Student: The projector augmented-wave method has two forms of the exchange-correlation (xc) energy, that of Blöchl and that of Kresse and Joubert. The second puts the compensation density into one smooth term and into another that is subtracted. I say it cancels, so the choice cannot affect the energy of forming the magnetic moment of bcc iron.

Lecturer: It cancels under two conditions, and to find them we need the definitions. Take one atom with a sphere Ω, real smooth orbitals ψ̃_k with occupations o_k, real all-electron partial waves φ_i, and smooth partial waves φ̃_i that equal the φ_i outside the sphere. The projectors p̃_i vanish outside the sphere, and ⟨p̃_i|φ̃_j⟩ is 1 for i = j and 0 otherwise. For each spin,

ρ_ij = Σ_k o_k ⟨ψ̃_k|p̃_i⟩⟨p̃_j|ψ̃_k⟩,
ñ = Σ_k o_k ψ̃_k²,
n¹ = Σ_ij ρ_ij φ_i φ_j,
ñ¹ = Σ_ij ρ_ij φ̃_i φ̃_j,
n̂ = Σ_ij ρ_ij Q̂_ij.

The fixed functions Q̂_ij carry the multipole moments of φ_i φ_j − φ̃_i φ̃_j, so the compensation density n̂ has the moments of n¹ − ñ¹. The frozen core density n_c and its smooth version ñ_c agree outside the sphere and are shared equally between the spins. All of these are electron number densities.

I take a local functional. Its energy per volume is f(n↑, n↓), three times continuously differentiable at the densities that occur, and its xc potential for spin σ is v_σ = ∂f/∂n_σ. A density written as an argument of f or v_σ stands for the pair of spin densities. The two forms are

E_B = ∫ f(ñ + ñ_c) + ∫_Ω f(n¹ + n_c) − ∫_Ω f(ñ¹ + ñ_c),   (1)

E_KJ = ∫ f(ñ + n̂ + ñ_c) + ∫_Ω f(n¹ + n_c) − ∫_Ω f(ñ¹ + n̂ + ñ_c).   (2)

The first integral covers the whole volume belonging to the atom, and the others stop at the surface of the sphere. Both forms are evaluated with the same orbitals, and all other terms of the total energy are the same in the two schemes.

Student: Then subtract. The all-electron term drops out, and I still expect zero.

Lecturer: Write A = ñ¹ + ñ_c and δn = ñ − ñ¹, and split the first integral at the sphere. The difference Δ = E_KJ − E_B is

Δ = ∫_Ω [f(A + n̂ + δn) − f(A + δn) − f(A + n̂) + f(A)] + ∫_outside [f(ñ + n̂ + ñ_c) − f(ñ + ñ_c)].   (3)

Call n̂ confined if the Q̂_ij vanish outside the sphere. Then the second integral is zero. Call the partial waves complete if Σ_i |φ̃_i⟩⟨p̃_i| is the identity inside the sphere. Then every orbital equals its one-centre expansion there, δn is zero, and the four terms of the first integral cancel in pairs. Those are the two conditions.

For incomplete partial waves, write ψ̃_k = χ_k + r_k inside the sphere, with the expansion χ_k = Σ_i φ̃_i ⟨p̃_i|ψ̃_k⟩ and a remainder r_k. Then δn = Σ_k o_k (2χ_k r_k + r_k²), which is of first order in the remainder. Expanding (3) in δn at fixed, confined n̂ gives

Δ = Σ_σ ∫_Ω [v_σ(ñ¹ + n̂ + ñ_c) − v_σ(ñ¹ + ñ_c)] δn_σ + O(δn²).   (4)

Student: That integral could vanish for some reason you have overlooked. Show me the smallest system in which it does not, with nothing expanded.

Lecturer: Divide space into cells and let every function be constant within a cell. With one cell in the sphere a single partial wave would be complete, so we need two: an inner cell 1 and a surrounding shell, cell 2. Cell 3 is the outside. Each has the volume w. A function is a list of amplitudes in the orthonormal basis of the cells, so a squared amplitude is the weight in that cell.

Take one partial wave and one projector,

φ̃ = (s, 1),   φ = (u, 1),   p̃ = (0, 1, 0),

where I list the partial waves inside the sphere. The charge missing from the smooth partial wave is q = u² − s², and I take q > 0. The smooth orbital is

ψ̃ = (b, c, t),   b = sc + η.

The projector reads ⟨p̃|ψ̃⟩ = c, the one-centre expansion is (sc, c), and the remainder is (η, 0). The single number η measures the incompleteness. Normalisation with the overlap operator 1 + |p̃⟩q⟨p̃| requires b² + c² + t² + qc² = 1, which fixes t > 0.

Student: Your projector ignores the inner cell. That looks rigged.

Lecturer: It satisfies ⟨p̃|φ̃⟩ = 1, as required. Any single projector on two cells is blind to one direction. My choice lays that direction along cell 1, so that the whole remainder sits in one cell.

Now let a spin channel hold N electrons. They occupy up to five orbitals that differ in their angular parts, which the cells average over, and all have the amplitudes of ψ̃. Then ρ = Nc², and the numbers of electrons of this spin in the cells are

for ñ: N(b², c², t²),
for ñ¹: Nc²(s², 1),
for n̂: Nc²q(g, 1 − g − λ, λ),
for ñ_c: (z, 0, 0).

The fraction g > 0 of the compensation charge lies in cell 1 and the fraction λ lies outside. Set λ = 0 for now, so that n̂ is confined.

For f the model takes local spin-density exchange without correlation, f = −C(n↑^(4/3) + n↓^(4/3)), with C = (3/2)(3/(4π))^(1/3) e²/(4πε₀). The spins then separate. A cell with x electrons of one spin has the energy and the potential

F(x) = −K x^(4/3),   V(x) = F′(x) = −(4/3)K x^(1/3),   K = C/w^(1/3).   (5)

Student: Let me do the cells myself. Cell 3 has no compensation charge, so it contributes nothing to (3). In cell 2 both ñ and ñ¹ hold Nc² electrons, so the four terms cancel, although n̂ is present. That leaves cell 1.

Lecturer: And there A, δn and n̂ hold

a = Ns²c² + z,   d = N(2scη + η²),   h = Ngqc²   (6)

electrons. One spin channel therefore contributes

Δ_N = −K[(a + h + d)^(4/3) − (a + d)^(4/3) − (a + h)^(4/3) + a^(4/3)].   (7)

Nothing has been expanded in (7). The general statement (4), applied to the same cell, gives the linear term

L_N = [V(a + h) − V(a)] d = −(4/3)K[(a + h)^(1/3) − a^(1/3)] d.   (8)

Differentiate (7) with respect to d at d = 0 and you recover the coefficient of d in (8). It is nonzero for every h > 0, so there is no overlooked cancellation.

Student: But the compensation charge need not be small. If h exceeds a, why should I trust a first-order formula?

Lecturer: Because it is not an expansion in h. Define W(x) = F(a + h + x) − F(a + x), so that Δ_N = W(d) − W(0) and L_N = W′(0)d. The potential V falls with increasing argument, so W′ is negative, and Δ_N has the sign opposite to that of d. Taylor's theorem gives the remainder R_N = Δ_N − L_N as

R_N = ∫ from 0 to d of (d − x) W″(x) dx,
W″(x) = (4/9)K[(a + x)^(−2/3) − (a + h + x)^(−2/3)].   (9)

W″ is positive, and it decreases with x because the power −2/3 is a convex function. For d > 0 it follows that

0 < R_N < U_N,   U_N = (2/9)K d² [a^(−2/3) − (a + h)^(−2/3)].   (10)

Put κ = (1 + h/a)^(1/3), which exceeds 1, and divide by the magnitude of (8):

U_N/|L_N| = d(κ + 1)/(6aκ²) < d/(3a).   (11)

For d > 0 the error of the linear term, relative to that term, is below d/(3a) however large h is.

Student: I want numbers, and I want the iron.

Lecturer: The compiled spin moment of bcc iron is 2.13 μ_B per atom (Ekholm 2018). Counting one Bohr magneton per unpaired electron, I set m = N↑ − N↓ = 2.13. With Z valence electrons, N↑ = (Z + m)/2 and N↓ = (Z − m)/2, while the unpolarised state has Z/2 in each channel.

Everything else is an assumed parameter: Z = 7, w = 4 Å³, s = 0.5, u = 1.5, c = 0.5, g = 0.5, z = 0.25 and η = 0.05. The energies that follow are thus those of a model carrying iron's moment, not those of iron. The parameters give K = 8.44 eV, q = 2 and t = 0.400, and (6) to (10) give, with energies in meV:

channel | N | a | d | h | Δ_N | L_N | R_N | U_N
unpolarised | 3.500 | 0.469 | 0.0963 | 0.875 | -340.4 | -353.9 | 13.5 | 14.5
spin up | 4.565 | 0.535 | 0.126 | 1.14 | -509.2 | -531.3 | 22.1 | 23.9
spin down | 2.435 | 0.402 | 0.0670 | 0.609 | -193.4 | -200.1 | 6.7 | 7.1

In every row h exceeds a, and the remainder lies between zero and U_N. In the unpolarised channel R_N/|L_N| is 3.82 percent, against the bound of 6.84 percent from (11).

Student: So the total energies differ. But the moment energy is itself a difference, polarised minus unpolarised, with the same atom and the same number of electrons. Your Δ should drop out of it.

Lecturer: It would if Δ_N were linear in N, for then the gain of one spin would balance the loss of the other. Define the moment energy as E(m) − E(0), with the same amplitudes in both states. The Kresse-Joubert value minus the Blöchl value is

G = Δ_N↑ + Δ_N↓ − 2Δ_(Z/2),   (12)

a second difference of Δ_N with respect to N. To see its structure, remove the smooth core for a moment. With z = 0, each of a, d and h is proportional to N, so Δ_N is proportional to N^(4/3). With ζ = m/Z,

G = 2Δ_(Z/2) P(ζ),   P(ζ) = [(1 + ζ)^(4/3) + (1 − ζ)^(4/3)]/2 − 1.   (13)

The power 4/3 is strictly convex, so P is positive for 0 < ζ ≤ 1. Here ζ = 0.304 and P = 0.0208. That fraction of the unpolarised offset survives in the moment energy. For z = 0 the offset is −871 meV and G = −18.1 meV.

With the smooth core restored, use the table. The schemes differ by -680.7 meV in the unpolarised state and by -702.6 meV in the polarised state, so G = -21.9 meV per atom. Since G is negative, the Kresse-Joubert form favours the moment more than the Blöchl form does at this η.

Student: A second difference of a good approximation can be a poor one. Does (4) still predict G? And is that preference for the moment a property of the scheme?

Lecturer: Let G_lin be (12) with L_N in place of Δ_N, and vary η while t keeps the orbital normalised. Energies are again in meV:

η | G | G_lin | G − G_lin
0.05 | -21.85 | -23.55 | 1.70
0.0250 | -10.83 | -11.24 | 0.412
0.0125 | -5.39 | -5.49 | 0.101
−0.0500 | 20.72 | 19.27 | 1.45

The two halvings of η reduce the error by factors of 4.12 and 4.07, close to the factor 4 of a second-order term. The last row answers your other question. Reversing η reverses the sign of G, so the preference depends on the way the orbital departs from its one-centre expansion.

Both curves cross zero at η = 0 with the same slope when I plot G and G_lin against η, holding m = 2.13 and the other assumed parameters fixed. Over the range shown, the Kresse-Joubert form favours the moment more than the Blöchl form does to the right of the crossing, and less to the left. On both sides G lies above G_lin, and the gap between them opens at second order in η.

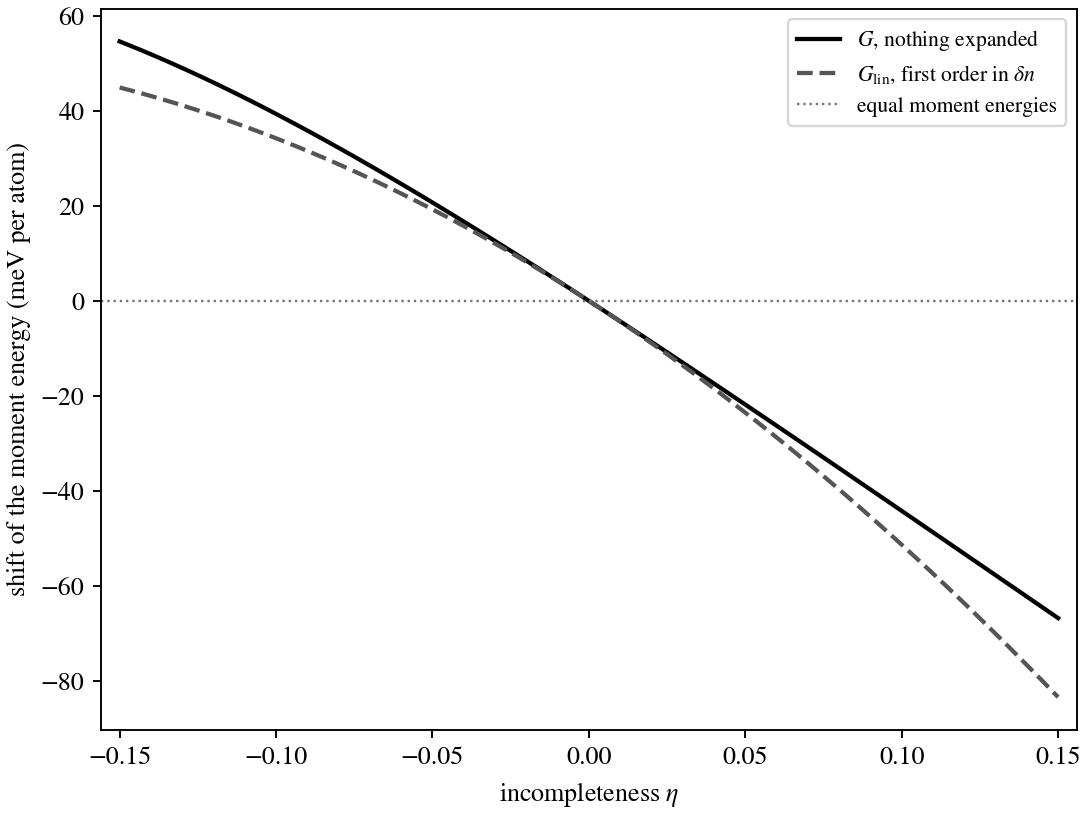

Student: You froze the amplitudes. Each scheme would relax its own orbitals.

Lecturer: Frozen amplitudes are a premise of (12), but the same Δ brackets the relaxed result. Let both total energies attain their minima over the same set of orbitals at a given moment. Use the minimiser of each scheme as a trial state for the other. The variational principle then gives

Δ(at the KJ minimiser) ≤ (KJ minimum) − (Blöchl minimum) ≤ Δ(at the Blöchl minimiser).

If Δ vanishes on the whole set, the two minima coincide.

Student: Then make it vanish on the whole set. What does completeness look like here?

Lecturer: Add a second smooth partial wave φ̃₂ = (1, 0) with the projector p̃₂ = (1, −s, 0). This projector gives 0 on φ̃ and 1 on φ̃₂, while p̃ gives 0 on φ̃₂. It reads ⟨p̃₂|ψ̃⟩ = b − sc = η. The expansion is now c(s, 1) + η(1, 0) = (b, c), which is the orbital itself inside the sphere. Hence δn = 0, and Δ = 0 for every orbital and every moment, whatever confined Q̂_ij go with the enlarged set.

Student: If completeness does that, confinement looks superfluous.

Lecturer: Take η = 0, so that the second projector reads zero and the densities are those we have listed, with δn = 0. Now move the fraction λ of the compensation charge from cell 2 to cell 3. Both inner cells still cancel in (3). In cell 3 no one-centre term is subtracted, and the outside integral leaves

Δ_N = −K N^(4/3) [(t² + λqc²)^(4/3) − t^(8/3)].   (14)

This is proportional to N^(4/3), so (13) applies to it. An assumed λ = 0.01 gives an unpolarised offset of −344 meV and G = −7.14 meV, with complete partial waves. Completeness alone does not make the schemes agree. From here on I return to λ = 0 and one partial wave.

Student: So far it is all energies. Does the Hamiltonian change too?

Lecturer: Define it for each spin by requiring that the derivative of the energy with respect to ψ̃_k be 2o_k Hψ̃_k. The xc energy depends on the orbitals through ñ and through the ρ_ij. The dependence on ñ gives a local potential, v_σ(ñ + ñ_c) for Blöchl and v_σ(ñ + n̂ + ñ_c) for Kresse and Joubert. The dependence on ρ_ij gives Σ_ij |p̃_i⟩D_ij⟨p̃_j|, with

D_ij = D̂_ij + D¹_ij − D̃¹_ij,

one term from each of the three integrals in (1) or (2). The term D¹_ij is common to both schemes. Since ∂n̂/∂ρ_ij = Q̂_ij, the xc parts of the other two are

Blöchl:
D̂_ij = 0,   D̃¹_ij = ∫_Ω v_σ(A) φ̃_i φ̃_j;

Kresse-Joubert:
D̂_ij = ∫ v_σ(ñ + n̂ + ñ_c) Q̂_ij,   D̃¹_ij = ∫_Ω v_σ(A + n̂)(φ̃_i φ̃_j + Q̂_ij).   (15)

In both schemes the electrostatic energy of the smooth charge depends on n̂ and contributes ∫ v_H Q̂_ij to D̂_ij, where v_H is the potential energy of an electron in the field of that charge. Going from (1) to (2) therefore replaces v_H by v_H + v_σ in D̂_ij.

Student: That added term has no factor δn. It cannot be as small as the energy difference.

Lecturer: By itself it does not vanish with δn. In the model it is

D̂ = q[gV(a + d + h) + (1 − g)V(x₂)],   x₂ = Nc²[1 + (1 − g)q],

where x₂ counts the electrons of ñ + n̂ in cell 2. For spin up, D̂ = -28.51 eV. But D̃¹ in (15) has gained a Q̂ term too, q[gV(a + h) + (1 − g)V(x₂)] = -28.19 eV, and that is subtracted. What remains is gq[V(a + d + h) − V(a + h)] = −0.326 eV, which is of first order in d.

Now collect all the changes. The operator |p̃⟩⟨p̃| acts on cell 2 alone. There the change of the local potential, V(x₂) − V(Nc²), cancels against the cell 2 part of the φ̃² term in D̃¹. The difference of the Hamiltonians is the diagonal matrix ΔH = diag(H₁, H₂, 0), with

H₁ = V(a + d + h) − V(a + d),
H₂ = gq[V(a + d + h) − V(a + h)] − s²[V(a + h) − V(a)].   (16)

For spin up, H₁ = −3.89 eV and H₂ = 0.732 eV. Differentiating (7) gives ∂Δ_N/∂b = 2NbH₁ and ∂Δ_N/∂c = 2NcH₂, with b and c as the independent variables, in agreement with the definition of H.

Student: Then I have caught you. At η = 0 the energies agree, but your H₁ is not zero.

Lecturer: At η = 0 the difference Δ_N passes through zero with a nonzero slope, and the Hamiltonian is that slope. Put d = 0 and b = sc in (16):

ΔHψ̃ = sc[V(a + h) − V(a)] (1, −s, 0).

The vector on the right is p̃₂, the projector we left out. Its overlap with ψ̃ is η = 0, so the expectation value of ΔH vanishes, while ΔHψ̃ does not. One orbital that happens to equal its expansion gives equal energies. A complete set with confined n̂ makes Δ zero for all orbitals, so its derivative vanishes as well, and the two Hamiltonians then act alike.

Student: One more check, then. If (16) belongs to the energy (7), it has to reproduce the shift of the moment energy.

Lecturer: It does. The expectation value in a channel with N electrons is ε(N) = ⟨ψ̃|ΔH|ψ̃⟩ = b²H₁ + c²H₂. From (6), the derivatives of a + d, a and h with respect to N are b², s²c² and gqc². Inserting them in the derivative of (7) gives dΔ_N/dN = ε(N). Raising the moment by dm′ moves dm′/2 electrons from spin down to spin up, so

G = (1/2) ∫ from 0 to m of [ε((Z + m′)/2) − ε((Z − m′)/2)] dm′.   (17)

At η = 0.05 and the full moment, ε is -167.3 meV for spin up and -125.8 meV for spin down, a difference of -41.5 meV. Integrating from the unpolarised state to the moment of iron gives -21.9 meV per atom, the value of G that (12) gave from the energies.